# Guaranteed error bound for the potential in a HfO₂/SiO₂ gate stack

## Problem

A model gate stack occupies $0<x<L$. An SiO₂ layer of thickness 1 nm starts at the silicon surface, $x=0$. A HfO₂ layer of thickness 4 nm follows and ends at the gate, $x=L$. The potential $\varphi$ satisfies

$$-(\varepsilon\varphi')'=\rho,\qquad \varphi(0)=0,\qquad \varphi(L)=V_G,$$

with $V_G=$ 1 V. There is no sheet charge at the interface between the layers, so $\varphi$ and $\varepsilon\varphi'$ are continuous there.

The model has these assumed parameters:

- relative permittivities 3.9 (SiO₂) and 20 (HfO₂);
- in SiO₂, a uniform density 5 × 10¹⁸ cm⁻³ of fixed charges $+q$;
- in HfO₂, a density of fixed charges $+q$ that falls linearly from 10¹⁹ cm⁻³ at the SiO₂ interface to zero at the gate.

The mesh has three cells: the SiO₂ layer is cell 1, and the HfO₂ layer is divided into two equal cells, 2 and 3. Linear finite elements with exactly integrated loads give the approximation $\varphi_h$, which takes the prescribed values at both ends. Let $e=\varphi-\varphi_h$ and

$$E=\int_0^L\varepsilon\,(e')^2\,dx .$$

**(a)** Prove that, with $h_k$ and $\varepsilon_k$ the width and permittivity of cell $k$,

$$E\le B,\qquad B=\frac{1}{\pi^2}\sum_k\frac{h_k^2}{\varepsilon_k}\int_{\text{cell }k}\rho^2\,dx .$$

**(b)** Evaluate $B$ for the given mesh.

**(c)** Calculate $E$ itself and the ratio $B/E$.

**(d)** Every cell is now split into $m$ equal cells. Find the smallest $m$ for which the bound guarantees $E\le\tau$, with $\tau=$ 1 µJ/m².

## Solution

### (a) Derivation of the bound

**The error vanishes at the nodes.** Let $v$ be continuous, linear in each cell and zero at $x=0$ and $x=L$. Both $\varphi$ and $\varphi_h$ satisfy the weak equation $\int\varepsilon u'v'\,dx=\int\rho v\,dx$ for such $v$. Subtraction gives

$$\int_0^L\varepsilon e'v'\,dx=0 .$$

Choose for $v$ the piecewise linear interpolant of $e$. It is admissible because $e(0)=e(L)=0$. In cell $k$ its slope $v'_k$ is constant, and the increments of $e$ and $v$ across the cell agree, so $\int_{\text{cell }k}e'\,dx=h_kv'_k$. Hence

$$\sum_k\varepsilon_kh_k(v'_k)^2=0 .$$

Every slope $v'_k$ is therefore zero, so $v=0$, and $e$ vanishes at every node.

**Energy in one cell.** Since $\varphi_h''=0$ inside a cell, $-\varepsilon_ke''=\rho$ there. Multiplication by $e$ and integration by parts, with $e=0$ at both ends, give

$$\varepsilon_k\int(e')^2dx=\int\rho e\,dx\le\Big(\int\rho^2dx\Big)^{1/2}\Big(\int e^2dx\Big)^{1/2}\qquad(1)$$

by the Cauchy–Schwarz inequality.

**From $e$ to $e'$.** Measure $y$ from the left end of the cell and set $\kappa=\pi/h_k$. Because $\rho$ is bounded, $e'$ is bounded in the cell, so $e^2\cot\kappa y$ tends to zero at both ends. Expanding the square and integrating the mixed term by parts gives

$$0\le\int_0^{h_k}\big(e'-\kappa e\cot\kappa y\big)^2dy=\int_0^{h_k}(e')^2dy-\kappa^2\int_0^{h_k}e^2dy .$$

Thus $\big(\int e^2dx\big)^{1/2}\le(h_k/\pi)\big(\int(e')^2dx\big)^{1/2}$. Insert this in (1). If $\int(e')^2dx>0$, divide by its square root, square the result and divide by $\varepsilon_k$:

$$\varepsilon_k\int_{\text{cell }k}(e')^2dx\le\frac{h_k^2}{\pi^2\varepsilon_k}\int_{\text{cell }k}\rho^2dx .$$

If $\int(e')^2dx=0$, this holds trivially. Summation over the cells proves $E\le B$.

The factor $1/\pi^2$ cannot be lowered: for $\rho=r\sin(\pi y/h_k)$ in a cell, the local error is $e=h_k^2\rho/(\pi^2\varepsilon_k)$, and the two sides are equal.

### (b) Value of the bound

In each cell $\rho$ is linear. Let $\bar\rho_k$ be its mean, $\delta_k$ its change from the left end to the right end, and $s$ the distance from the cell centre, positive towards the gate. Then $\rho=\bar\rho_k+\delta_ks/h_k$ and

$$\int_{\text{cell }k}\rho^2dx=h_k\Big(\bar\rho_k^2+\frac{\delta_k^2}{12}\Big),\qquad B_k=\frac{h_k^3}{\pi^2\varepsilon_k}\Big(\bar\rho_k^2+\frac{\delta_k^2}{12}\Big).$$

The unit of $B_k$ is

$$\frac{\mathrm{m^3}}{\mathrm{F/m}}\cdot\frac{\mathrm{C^2}}{\mathrm{m^6}}=\frac{\mathrm{C^2}}{\mathrm{F\,m^2}}=\frac{\mathrm{J}}{\mathrm{m^2}} .$$

The charge density is 0.801 C/cm³ in SiO₂. In HfO₂ it starts at $\rho_0=$ 1.60 C/cm³ and reaches $\rho_0/2$ at the middle node. Therefore $\bar\rho_2=3\rho_0/4$, $\bar\rho_3=\rho_0/4$ and $\delta_2=\delta_3=-\rho_0/2$.

| Cell | $h_k$ (nm) | $\varepsilon_k$ (F/m) | $\bar\rho_k$ (C/cm³) | $\delta_k$ (C/cm³) | $B_k$ (µJ/m²) |
|---|---|---|---|---|---|
| 1 | 1 | 3.45 × 10⁻¹¹ | 0.801 | 0 | 1.88 |
| 2 | 2 | 1.77 × 10⁻¹⁰ | 1.20 | −0.801 | 6.85 |
| 3 | 2 | 1.77 × 10⁻¹⁰ | 0.401 | −0.801 | 0.979 |

The sum is

$$B=B_1+B_2+B_3,$$

which gives **$B=$ 9.72 µJ/m²**. The gate voltage does not enter, because the error obeys zero boundary values in every cell.

### (c) The error itself

Integrating $-\varepsilon_ke''=\bar\rho_k+\delta_ks/h_k$ once gives

$$\varepsilon_ke'=C_k-\bar\rho_ks-\frac{\delta_ks^2}{2h_k}.$$

Since $e$ vanishes at both ends, $\int e'\,ds=0$, which requires $C_k=\delta_kh_k/24$. Squaring and integrating from $-h_k/2$ to $h_k/2$ yields

$$E_k=\frac{h_k^3}{\varepsilon_k}\Big(\frac{\bar\rho_k^2}{12}+\frac{\delta_k^2}{720}\Big).$$

The three cells contribute

- $E_1=$ 1.55 µJ/m²,
- $E_2=$ 5.48 µJ/m²,
- $E_3=$ 0.644 µJ/m².

Hence **$E=$ 7.67 µJ/m²** and **$B/E=$ 1.27**. The bound holds, as it must. In cell 1, where the charge is uniform, the ratio is $B_1/E_1=12/\pi^2=$ 1.22.

### (d) Refinement

Splitting each cell into $m$ equal parts replaces $h_k^2$ by $h_k^2/m^2$. The integrals of $\rho^2$ over the parts add up to the integral over the original cell, so the new bound is

$$B^{(m)}=\frac{B}{m^2}.$$

The condition $B^{(m)}\le\tau$ requires $m\ge\sqrt{B/\tau}=$ 3.12. The smallest whole number is **$m=$ 4**, which guarantees

$$E\le\frac{B}{m^2},$$

that is, an error of at most 0.607 µJ/m² on a mesh of 12 cells.

The number $m$ of equal parts per cell is varied in the plot, which compares the bound with the error $E$ itself, summed over the refined cells; the layers stay 1 nm and 4 nm thick, with the permittivities and charge densities given above. Only whole values of $m$ correspond to meshes, and the curves merely connect them. At $m=3$ the error is already below $\tau$ while the bound is still above it, so the guarantee comes one step later, at $m=$ 4.

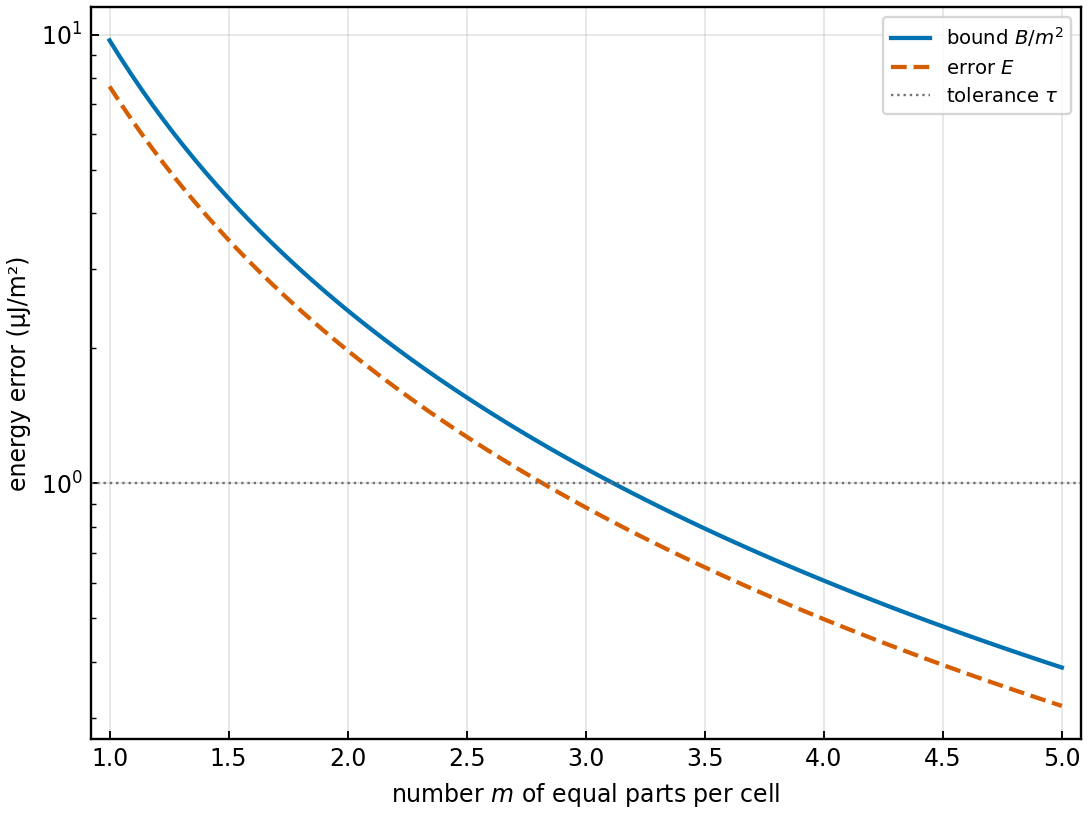

